# The light cone of a Ca⁺ chain: what moves the front?

An operator on one ion spreads along a chain until it no longer commutes with an operator on a distant ion. **If one parameter of the chain is changed, does this front arrive earlier or later, and by how much?** The answer has two parts: the response of the Lieb–Robinson bound, which holds for a whole class of Hamiltonians, and the response of a given Hamiltonian within that class.

## Model and conventions

Each Ca⁺ ion is modelled as a spin 1/2 with Pauli operators $\sigma_j^{x,y,z}$, placed at position $ja$ with integer $j$. The Hamiltonian is time independent:

$$H=\sum_j h_j+\sum_{i<j}h_{ij},\qquad \|h_{ij}\|\le K_{j-i},\qquad K_l=\begin{cases}J\,l^{-\alpha},& l\le R,\\ 0,& l>R.\end{cases}$$

Here $h_j$ acts on ion $j$, $h_{ij}$ acts on ions $i$ and $j$, and $\|\cdot\|$ is the operator norm. The energy $J$ and the exponent $\alpha$ are positive, and $R$ is the range in sites. Operators evolve as $A(t)=e^{iHt/\hbar}Ae^{-iHt/\hbar}$. We take $t\ge0$ and use the scaled time $\tau=2Jt/\hbar$.

Let $A$ act on the ions $j\le0$ and $B$ on the ions $j\ge r\ge1$, both with unit norm, so that their distance is $d=ra$. The squared commutator in a state $\rho$ is

$$C(r,t)=\mathrm{Tr}\left(\rho\,[A(t),B]^\dagger[A(t),B]\right).$$

For Pauli operators it equals $2-2\,\mathrm{Re}\langle A(t)BA(t)B\rangle$, where the average is the out-of-time-order correlator. The **arrival time** is the first time at which $C$ reaches a threshold $C_*=4\epsilon^2$.

The assumed parameters of the model are $J/2\pi\hbar$ = 100 Hz, $a$ = 5 µm and $\alpha$ = 1, and all numbers below are results for this model. We choose $r$ = 20 and $\epsilon$ = 0.05, so that $d$ = 100 µm and $C_*$ = 0.010.

## The Lieb–Robinson bound

Take a finite chain of any length. For fixed $B$ define

$$c_k(t)=\tfrac12\sup_O\|[O(t),B]\|,$$

where $O$ runs over the unit-norm operators on the ions $j\le k$. Then $c_k\le1$, and $c_k(0)=0$ for $k<r$.

**One step.** Write $H=H_0+V$, where $V=\sum_{i\le k<j}h_{ij}$ collects the couplings that cross the cut between $k$ and $k+1$. Evolution under $H_0$ maps the unit-norm operators on $j\le k$ onto themselves. The supremum is therefore unchanged if $O(t)$ is replaced by

$$\tilde O(t)=e^{iHt/\hbar}e^{-iH_0t/\hbar}\,O\,e^{iH_0t/\hbar}e^{-iHt/\hbar},$$

which obeys $d\tilde O/dt=(i/\hbar)[V(t),\tilde O]$. By the Jacobi identity, $f=[\tilde O,B]$ satisfies

$$\frac{df}{dt}=\frac{i}{\hbar}[V(t),f]-\frac{i}{\hbar}\big[\tilde O,[V(t),B]\big].$$

The first term rotates $f$ unitarily and preserves its norm. The second has norm at most $(2/\hbar)\|[V(t),B]\|$. A term $h_{ij}$ of $V$ acts on ions up to $j$, so $\|[h_{ij}(t),B]\|\le2K_{j-i}\,c_j(t)$. Among the terms that end at $j=k+m$, each length $l\ge m$ occurs at most once. Integration gives

$$c_k(t)\le c_k(0)+\frac{2}{\hbar}\sum_{m=1}^{R}w_m\int_0^t c_{k+m}(s)\,ds,\qquad w_m=\sum_{l=m}^{R}K_l.\tag{1}$$

**Iteration.** Choose $\mu>0$ and set $M(t)=\max_k e^{\mu(r-k)}c_k(t)$, so that $M(0)\le1$. Equation (1) implies

$$M(t)\le1+\lambda\int_0^tM(s)\,ds,\qquad \lambda(\mu)=\frac{2}{\hbar}\sum_{m=1}^{R}w_m e^{\mu m}.$$

Inserting this inequality into itself repeatedly gives $M\le\sum_n(\lambda t)^n/n!=e^{\lambda t}$, and hence $c_0\le e^{-\mu r+\lambda t}$. Negative times follow from $H\to-H$. With the norms restored,

$$\|[A(t),B]\|\le2\|A\|\|B\|\exp\left[-\frac{d-v|t|}{\xi}\right],\qquad v=\frac{a\lambda(\mu)}{\mu},\quad \xi=\frac a\mu.\tag{2}$$

The premises are unitary evolution, bounded couplings and finite $R$. Neither $v$ nor $\xi$ depends on the chain length. We use the $\mu$ that minimises $v$. For nearest neighbours, $R=1$, the minimum of $e^\mu/\mu$ lies at $\mu=1$, which gives

$$v_1=\frac{2eJa}{\hbar},\qquad \xi=a.$$

## Two consequences

**Squared commutator.** An expectation value cannot exceed the operator norm, so in any state

$$C(r,t)\le4\exp\left[-\frac{2(d-vt)}{\xi}\right].\tag{3}$$

Define the butterfly velocity $v_B$ as the smallest speed such that $C$ decays exponentially along each faster ray $d=ut$ of the infinite chain. Equation (3) gives such a decay for each $u>v$, so $v_B\le v$. It also shows that the arrival time cannot be shorter than

$$t_b=\frac{d-\xi\ln(1/\epsilon)}{v}.\tag{4}$$

**Correlations after a quench.** Start from a product state, with $A$ on ion $0$ and $B$ on ion $r$, and let $G=\langle A(t)B(t)\rangle-\langle A(t)\rangle\langle B(t)\rangle$. Cut the chain so that each of the two ions is at least $d/2$ from the opposite part.

Averaging $UA(t)U^\dagger$ over the unitaries $U$ of the right part, with the Haar measure, gives an operator $A_L$ on the left part with norm at most 1. By (2),

$$\|A(t)-A_L\|\le\sup_U\|[A(t),U]\|\le\delta,\qquad \delta=2e^{-(d/2-vt)/\xi}.$$

The mirror argument gives $B_R$ on the right part, and $A_L$ and $B_R$ are uncorrelated in the product state. Each of the two replacements changes each of the two terms of $G$ by at most $\delta$, so

$$|G|\le8\exp\left[-\frac{d-2vt}{2\xi}\right].\tag{5}$$

Connected correlations thus spread no faster than $2v$.

## Two solvable chains

**Nearest-neighbour XX chain.** Take an infinite chain with $h_{j,j+1}=\tfrac J2(\sigma^x_j\sigma^x_{j+1}+\sigma^y_j\sigma^y_{j+1})$, which has norm $J$, and choose $A=\sigma^z_0$, $B=\sigma^z_r$. The Jordan–Wigner transformation gives free fermions with $\sigma_j^z=2n_j-1$ and energy $2J\cos q$ at wave number $q/a$. Their largest group velocity is $v_g=2Ja/\hbar$. The amplitude to move $r$ sites has modulus

$$p=\left|\int_{-\pi}^{\pi}\frac{dq}{2\pi}\,e^{iqr-i\tau\cos q}\right|=|\mathcal J_r(\tau)|,$$

where $\mathcal J_r$ is the Bessel function of the first kind.

The operator $n_0(t)$ is the occupation of one mode, whose overlap with site $r$ has modulus $p$. The commutator of the projectors on these two modes has the eigenvalues $\pm ip\sqrt{1-p^2}$ in the plane that they span. Hence $[A(t),B]=4ip\sqrt{1-p^2}\,(n_+-n_-)$, where $n_\pm$ are the occupations of two orthogonal modes.

Let $\rho$ be the mixture in which each ion is independently up with probability $\nu$. It is proportional to an exponential of the total fermion number, so orthogonal modes are also independently occupied with probability $\nu$. Then $\langle(n_+-n_-)^2\rangle=2\nu(1-\nu)$ and

$$C_{XX}=32\,\nu(1-\nu)\,p^2(1-p^2).\tag{6}$$

By Debye's asymptotic forms, $\mathcal J_r(\tau)$ decays exponentially along rays with $r>\tau$ and has a power-law envelope along rays with $r<\tau$. For $0<\nu<1$ this gives $v_B=v_g=v_1/e$, within the bound.

**Ising chain of any range.** Take $h_{ij}=K_{j-i}\sigma_i^z\sigma_j^z$ without on-site terms, and choose $A=\sigma_0^x$, $B=\sigma_r^x$. All terms of $H$ commute with each other. The operator $A$ anticommutes with the sum $H'$ of the terms containing ion 0 and commutes with the rest, so $A(t)=A\,e^{-2iH't/\hbar}$.

Conjugation with $B$ reverses the sign of the one term $K_r\sigma_0^z\sigma_r^z$ in $H'$. Therefore $A(t)-BA(t)B$ is a unitary operator times $2\sin(2K_rt/\hbar)$, and in any state

$$C_{\rm I}=4\sin^2(2K_rt/\hbar).\tag{7}$$

For $r=R=1$, half the commutator norm starts with slope $2J/\hbar$. This equals the slope allowed by (1), so the factor 2 there cannot be reduced.

## The reference chain

The reference has $R=1$, no on-site terms and $\nu=1/2$. Equations (2) and (4) give $v_1$ = 17.1 mm/s and $t_b$ = 4.98 ms, and the speed limit for correlations is 34.2 mm/s.

The XX chain has $v_B$ = 6.28 mm/s. Solving $C_{XX}=C_*$ gives $\tau_X$ = 17.0, or an arrival time $t_X$ = 13.5 ms, which is later than $t_b$. Changes 1 to 6 each start from this reference.

## Change 1: double the coupling

**Reasoning.** The rate $\lambda$ is proportional to $J$, and a common factor does not move the minimum over $\mu$. Thus $v$ doubles, $\xi$ is unchanged and $t_b$ halves. Equation (6) depends on $J$ through $Jt$, so the XX arrival time halves too.

**Calculation.** At $J/2\pi\hbar$ = 200 Hz we find $v$ = 34.2 mm/s, $t_b$ = 2.49 ms and an XX arrival at 6.75 ms.

Doubling the spacing $a$ at fixed $J$ and $r$ also doubles $v$. It doubles $d$ and $\xi$ as well, so both times stay as they were.

## Change 2: double the distance

**Reasoning.** The added distance $d$ delays the bound by $d/v_1$ = 5.85 ms. The negative offset in (4) stays fixed, so $t_b$ more than doubles. If the XX front covers the added distance at $v_B$, it is delayed by $d/v_B$ = 15.9 ms.

**Calculation.** At a separation of 40 sites, $t_b$ = 10.8 ms, which is 2.18 times the reference value. The root of (6) moves to 29.1 ms, a delay of 15.6 ms.

At fixed time, the ceiling (3) is multiplied by $e^{-2r}$ = 4.2 × 10⁻¹⁸. A contour of the correlation bound (5) is delayed by $d/2v_1$ = 2.93 ms, half the delay of $t_b$.

## Change 3: polarise the state

**Reasoning.** Lower $\nu$ from 1/2 to 0.1. Equation (2) contains no state, so $v$ and $t_b$ do not respond. In the XX chain, $C$ is multiplied by $4\nu(1-\nu)$ = 0.36, so the threshold is reached later.

To estimate the delay, drop the factor $1-p^2$ in (6) and linearise $\ln p$ about $\tau_X$, where its slope is $\kappa=\mathcal J_r'/\mathcal J_r$ = 0.682. The growth of $p^2$ makes up for the lost factor after

$$\Delta\tau\approx-\frac{\ln[4\nu(1-\nu)]}{2\kappa},$$

which corresponds to 0.60 ms.

**Calculation.** The root of (6) is at 14.1 ms, a delay of 0.64 ms. The butterfly velocity is unchanged, because $\nu$ enters as a prefactor. At $\nu=0$ the squared commutator vanishes at all times, so the bound on the earliest arrival does not imply that a front arrives.

## Change 4: add a field gradient

**Reasoning.** Add $h_j=\tfrac12Fj\,\sigma_j^z$ with $F/J$ = 0.1. On-site terms belong to $H_0$ and drop out of (1), so $v$, $\xi$ and $t_b$ are unchanged for any $F$.

In the XX chain, neighbouring sites now differ in energy by $F$. In the interaction picture a hop at time $s$ carries the phase $e^{\pm iFs/\hbar}$, so hops at different times partly cancel and the front is late. The average of a phase factor over an angle $\theta$ has modulus $1-\theta^2/24$ to second order. With $\theta=Ft_X/\hbar$ = 0.848, the predicted delay is 3.0 %.

**Calculation.** On the infinite chain the hopping operators are translations and commute at different times. The argument $\tau$ of the Bessel function is therefore replaced by

$$\tau_F=\frac{2J}{\hbar}\left|\int_0^te^{iFs/\hbar}ds\right|=\frac{4J}{F}\left|\sin\frac{Ft}{2\hbar}\right|.$$

Setting $\tau_F=\tau_X$ gives the arrival time

$$t=\frac{2\hbar}{F}\arcsin\frac{F\tau_X}{4J}.$$

This is 13.9 ms, a delay of 3.3 %. Since $\tau_F\le4J/F$, the threshold is never reached for $F>4J/\tau_X$, that is, for $F/2\pi\hbar$ above 23.6 Hz. A gradient can thus stop the front while leaving the bound untouched.

## Change 5: extend the range

**Reasoning.** Raise $R$ at fixed $J$ and $\alpha$. Each new coupling adds positive terms to $\lambda$, so $v$ increases. For the size, minimise each term separately using $e^{\mu m}/\mu\ge e\,m$:

$$\frac{v}{v_1}\ge\frac1J\sum_{m=1}^R m\,w_m=\sum_{l=1}^{R}\frac{l(l+1)}{2}\,l^{-\alpha}.$$

For $\alpha=1$ this lower estimate is $R(R+3)/4$. A coupling enters with a weight that grows as the square of its length, so $v$ grows at least quadratically with $R$ although the added couplings become weaker.

The condition $dv/d\mu=0$ says that $\xi/a=1/\mu$ is the mean of $m$ with weights $w_me^{\mu m}$. Hence $\xi>a$ for $R>1$. The larger $v$ and the larger $\xi$ both shorten $t_b$.

**Calculation.** Numerical minimisation of $\lambda(\mu)/\mu$ gives:

| $R$ | Lower estimate of $v/v_1$ | Calculated $v/v_1$ | $\xi/a$ | $t_b$ (ms) |
|---|---|---|---|---|
| 1 | 1 | 1 | 1 | 4.98 |
| 2 | 2.50 | 2.65 | 1.40 | 1.74 |
| 4 | 7 | 7.93 | 2.21 | 0.494 |
| 8 | 22 | 26.3 | 3.82 | 0.0952 |

The limits $v_B\le v$ and $2v$ rise by the same factor. A given chain need not follow them: in the Ising chain $K_r=0$ for each row of the table, so $C_{\rm I}$ stays zero.

## Change 6: remove the cutoff

**Reasoning.** Let the power law extend over all distances. The last term of $\lambda$ alone gives

$$\lambda(\mu)\ge\frac{2J}{\hbar}R^{-\alpha}e^{\mu R},$$

which diverges as $R\to\infty$ for each $\mu>0$ and each $\alpha$. A chain of $N$ ions still obeys (2) with $R=N-1$, but the derivation no longer yields a cone independent of $N$.

The two ions are now coupled directly. Expanding (7) at short times predicts $C\approx4\tau^2r^{-2\alpha}$, a power of the distance in place of an exponential. At the reference time $t_b$ this estimate is 0.391, above the ceiling $C_*$ that each nearest-neighbour chain obeys at that time.

**Calculation.** Equation (7) gives $C_{\rm I}$ = 0.379 at $t_b$, which is 37.9 times that ceiling. The arrival time is

$$t_{\rm I}=\frac{\hbar}{2J}\,r^\alpha\arcsin\epsilon,\tag{8}$$

or 0.796 ms. This is earlier than the nearest-neighbour bound permits, by a factor of 6.25.

The breakdown belongs to the dynamics itself. At fixed $t>0$, $r^{2\alpha}C_{\rm I}$ tends to $4\tau^2$ as $r\to\infty$, whereas $r^{2\alpha}$ times the right side of (3) tends to zero. No finite prefactor, $v$ and $\xi$ can make (3) hold for all chain lengths, whatever the value of $\alpha$.

The correlation cone fails too. Start the Ising chain with all spins along $+x$, and take $A=\sigma_0^y$, $B=\sigma_r^z$. With $\Phi=\sum_{j\ne0}K_{|j|}\sigma_j^z$,

$$\sigma_0^y(t)=\sigma_0^y\cos(2\Phi t/\hbar)+\sigma_0^x\sin(2\Phi t/\hbar).$$

The $\sigma_j^z$ are independent with zero mean, so

$$G=\sin(\tau r^{-\alpha})\prod_{j\ne0,r}\cos(\tau|j|^{-\alpha}).$$

For $\alpha>1/2$ and $0<\tau<\pi/2$ the product stays nonzero on the infinite chain, because its factors are positive and $\sum_{j\ge1}j^{-2\alpha}$ converges. Then $G$ falls as $r^{-\alpha}$, which no bound of the form (5) allows.

## Change 7: vary the exponent

**Reasoning.** Keep the Ising chain without cutoff and raise $\alpha$ by $\Delta\alpha$. The direct coupling weakens by the factor $r^{\Delta\alpha}$, so the arrival is later by that factor. A step of 1/2 multiplies the time by $\sqrt r$ = 4.47. Doubling the distance multiplies it by $2^\alpha$, and the mean speed $d/t_{\rm I}$ scales as $r^{1-\alpha}$.

**Calculation.** Equation (8) gives:

| $\alpha$ | $t_{\rm I}$ at $r$ (ms) | $t_{\rm I}$ at $2r$ (ms) | Mean speed at $r$, over $v_1$ |
|---|---|---|---|
| 1/2 | 0.178 | 0.252 | 32.9 |
| 1 | 0.796 | 1.59 | 7.35 |
| 3/2 | 3.56 | 10.1 | 1.64 |
| 2 | 15.9 | 63.7 | 0.368 |

At the chosen distance and threshold, the Ising front precedes the nearest-neighbour time $t_b$ for $\alpha$ below 1.61.

For $\alpha<1$ the mean speed grows without limit with distance, so the threshold contour leaves each linear cone. For $\alpha=1$ the contour is straight, with speed $2Ja/(\hbar\arcsin\epsilon)$, which diverges as the threshold is lowered. For $\alpha>1$ the contour slows down with distance, but along any ray $d=ut$ the squared commutator falls as the power $r^{2-2\alpha}$. The decay is not exponential at any $u$, so $v_B$ as defined above has no finite value.

Equation (8) makes the arrival time of the Ising chain without cutoff a straight line of slope $\alpha$ on logarithmic axes, shown here against distance together with the nearest-neighbour bound $t_b$ and the XX arrival time at $\nu=1/2$, all for $J/2\pi\hbar$ = 100 Hz and $\epsilon$ = 0.05. The XX front arrives after $t_b$, as it must. Over the distances shown, the Ising front also arrives after $t_b$ for $\alpha=2$, but for $\alpha=1$ and $\alpha=1/2$ it arrives earlier than any nearest-neighbour chain with the same $J$ allows.

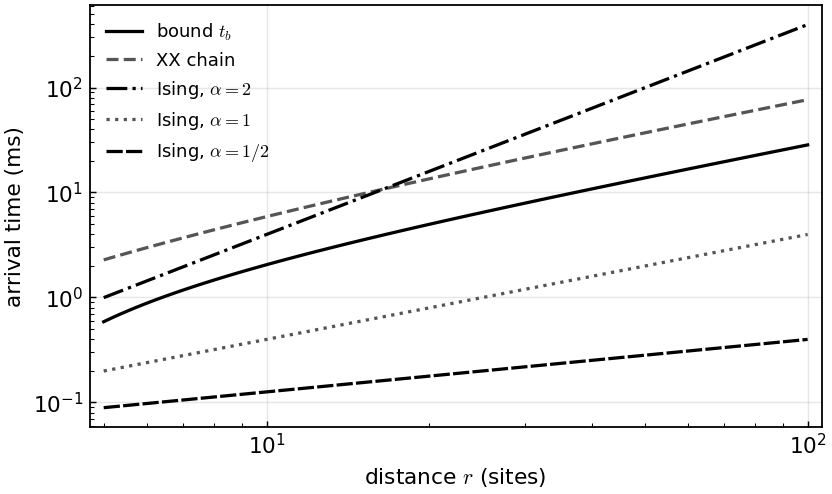

